Student: I want to know when Gd makes HfO₂ prefer its polar orthorhombic phase, o, to its monoclinic phase, m. If Gd costs energy in both phases, how can adding it help either of them?

Lecturer: The comparison depends on the difference between the two costs. Let me fix the premises first.

(1) Both phases are compared at the same temperature T and pressure p, without an electric field, and interfaces are left out.
(2) Each crystal has N cation sites, n of them occupied by Gd, and x = n/N is the Gd fraction of the cations.
(3) The comparison is partitionless: the crystal changes phase as a whole and keeps its Gd and oxygen content, so x is the same in m and o.
(4) The Gd is dilute, up to some content x_d: each dopant adds the same free energy whatever the number of other dopants.
(5) Undoped HfO₂ prefers m. With g_m and g_o the free energies per cation of the undoped phases, Δg = g_o − g_m > 0.

Student: Gd is trivalent and Hf is tetravalent. Your dopant cannot simply sit on a Hf site and leave everything else alone.

Lecturer: I take the charge to be compensated by oxygen vacancies. The composition is then Hf₁₋ₓGdₓO₂₋ₓ/₂, where the oxygen index is 2 − x/2. The cation charge per cation site is 4(1 − x) + 3x = 4 − x, and the oxygen charge is −2(2 − x/2) = −(4 − x), so the sum is zero. There is one vacancy for every two Gd, and the cost of a dopant has to include half a vacancy.

Student: Cost relative to what?

Lecturer: Relative to reference oxides that are the same for both phases. Consider the exchange

Gd₂O₃ + (2 Hf and 1 O taken from the crystal) → (2 Gd and 1 vacancy in the crystal) + 2 HfO₂ (reference).

Oxygen balances: three atoms from Gd₂O₃ and one from the crystal make the four in 2 HfO₂. The solution energy E_φ in phase φ, with φ = m or o, is half the free energy change of this exchange, so it counts per Gd. It includes vibrations and relaxation, but not the entropy of choosing sites.

Let G(Gd₂O₃) be the free energy of one formula unit of Gd₂O₃ and g_ref that of the reference HfO₂. Placing two Gd and their vacancy in the crystal changes the crystal's own free energy by

2E_φ + G(Gd₂O₃) − 2g_ref = 2(E_φ + c), with c = ½G(Gd₂O₃) − g_ref.

The constant c contains no property of the host phase. By premise (4), a crystal with n dopants in one definite arrangement has the free energy

A_φ = N g_φ + n(E_φ + c).

Student: But there are many arrangements. At a high temperature their entropy could outweigh the energies you have just written down.

Lecturer: That calls for another premise.

(6) Both phases offer the same number W(N, n) of arrangements of Gd and vacancies, and within one phase all of them have the same A_φ.

If, for instance, every cation site is open to Gd and every one of the 2N anion sites to a vacancy, independently, then W = C(N, n)·C(2N, n/2) in both phases, where C(a, b) is the number of ways to choose b sites out of a.

The partition function is a sum of W equal terms, with k the Boltzmann constant:

Z_φ = W exp(−A_φ/kT).

The free energy follows:

G_φ = −kT ln Z_φ = N g_φ + n(E_φ + c) − kT ln W.

The entropy term can be large, but it is the same in G_m and G_o. Subtract:

G_o − G_m = N(g_o − g_m) + n(E_o − E_m).

Both kT ln W and nc have cancelled. Divide by N and write ΔE = E_m − E_o:

Δ(x) = (G_o − G_m)/N = Δg − x ΔE.

Student: So temperature has dropped out?

Lecturer: The configurational term has dropped out. Temperature can still enter through g_m, g_o, E_m and E_o, which are free energies at the chosen T.

Student: Then I set Δ(x) to zero and get the threshold.

Lecturer: You get

x* = Δg/ΔE = (g_o − g_m)/(E_m − E_o).

The numerator is an energy per cation and the denominator an energy per dopant, so x* is a number of dopants per cation. To call it a threshold for the polar phase, we also need the sign of Δ on each side. There are two cases.

If ΔE ≤ 0, then −x ΔE ≥ 0 and Δ(x) ≥ Δg > 0 for every x ≥ 0. Phase m stays lower, and there is no threshold.

If ΔE > 0, then Δ(x) falls linearly from Δg. It is positive for x < x* and negative for x > x*. Phase o is lower above x*.

So E_m > E_o is necessary: the dopant must cost less in the polar phase than in the monoclinic one. The signs of E_m and E_o separately do not matter, which answers your first question.

Student: Is it sufficient as well? A tiny positive ΔE would put x* above one.

Lecturer: It is not sufficient. The line Δ(x) was derived for x ≤ x_d, so the crossing has to lie below x_d. The condition x* < x_d means

ΔE > Δg/x_d.

This is stricter than ΔE > 0, because Δg/x_d is positive.

Student: Suppose someone hands me solution energies in which the displaced HfO₂ goes into the same phase as the host: monoclinic for m, orthorhombic for o. May I put those into the formula?

Lecturer: Not without a correction, because the reference is then no longer common. Call those values Ẽ_m and Ẽ_o. Each Gd displaces one HfO₂ unit, so replacing g_ref by g_φ gives

Ẽ_φ = E_φ + g_φ − g_ref.

Subtract the two phases:

Ẽ_m − Ẽ_o = ΔE + g_m − g_o = ΔE − Δg.

Hence ΔE = Ẽ_m − Ẽ_o + Δg, and the same threshold reads

x* = Δg/(Ẽ_m − Ẽ_o + Δg).

Student: I still object to premise (3). If Gd is cheaper in o, why would it stay evenly spread while both phases are present?

Lecturer: If it can diffuse, an even spread is not the state of lowest free energy, and we can prove it. For large N, write the free energy per cation as

f_φ(x) = g_φ + x(E_φ + c) − T s(x),

where s(x) is the configurational entropy per cation, common to both phases by premise (6) and taken to be differentiable. At x* the two values are equal: f_o(x*) = f_m(x*) = f*.

Now let half of the cation sites belong to o and half to m. Move some Gd, with its vacancies, from m to o, so that the contents become x* + δ in o and x* − δ in m. The mean content is still x*. The change in free energy per cation is

D(δ) = ½[f_o(x* + δ) + f_m(x* − δ)] − f*.

D(0) is zero. Its slope there is

D′(0) = ½[f_o′(x*) − f_m′(x*)] = ½(E_o − E_m) = −½ΔE,

because c and the derivative of T s(x) cancel. With ΔE > 0 the slope is negative, so a small enough transfer of Gd into o lowers the free energy.

Student: Then x* is not a phase boundary of the equilibrium diagram.

Lecturer: Correct. At x* a mixture with unequal Gd contents lies below both uniform phases. The threshold x* answers a different question: which of the two phases is lower when the dopants are held in place? It also ranks these two phases alone. A third phase would need its own g and E.

Student: Give me numbers for Gd in HfO₂.

Lecturer: I will use a model of Gd-doped HfO₂ in which every energy is assumed, so the result belongs to the model. At one common temperature and pressure, take an assumed Δg of 30 meV per cation, assumed solution energies E_m = 0.9 eV and E_o = 0.4 eV per Gd with a common reference, and an assumed dilute limit x_d of 10 % of the cations.

The difference in solution energy is ΔE = 0.500 eV. The condition for a threshold inside the dilute range is ΔE > Δg/x_d = 0.300 eV, and it is met. The threshold is

x* = Δg/ΔE = 6 % of the cations.

Student: Is that also the mole percentage of Gd₂O₃?

Lecturer: No. A mixture with mole fraction y of Gd₂O₃ and 1 − y of HfO₂ has 2y Gd among 1 + y cations, so x = 2y/(1 + y) and y = x/(2 − x). The threshold corresponds to 3.09 mol% Gd₂O₃.

The plot below shows Δ(x) up to the dilute limit for three values of ΔE, with Δg held at 30 meV per cation. For the model's ΔE = 0.500 eV the line crosses zero at x*, and phase o is lower beyond it. For the smaller positive ΔE the line falls but stays above zero throughout the dilute range, and for the negative ΔE it rises, so in both of these cases m stays lower.

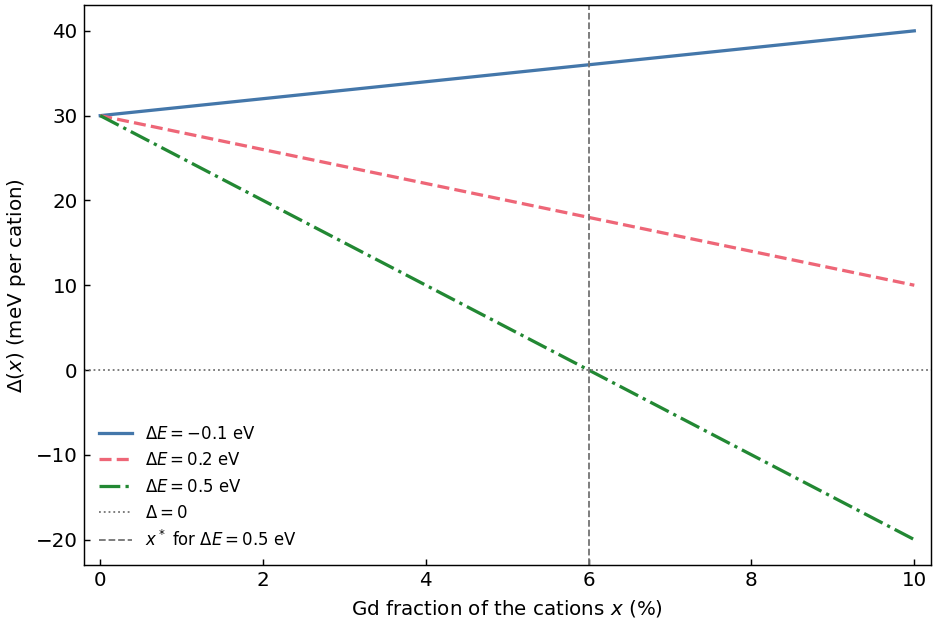

Student: Let me check the sign on both sides. At 4 % Gd, Δ = Δg − x ΔE is 10 meV per cation, so m is lower. At 8 % it is −10 meV per cation, so o is lower.

Lecturer: Now check the reference. With each phase as its own HfO₂ reference, the difference Ẽ_m − Ẽ_o would be 0.470 eV. Dividing Δg by that alone would give 6.38 %, which is too high. Adding Δg to the denominator restores 6 %.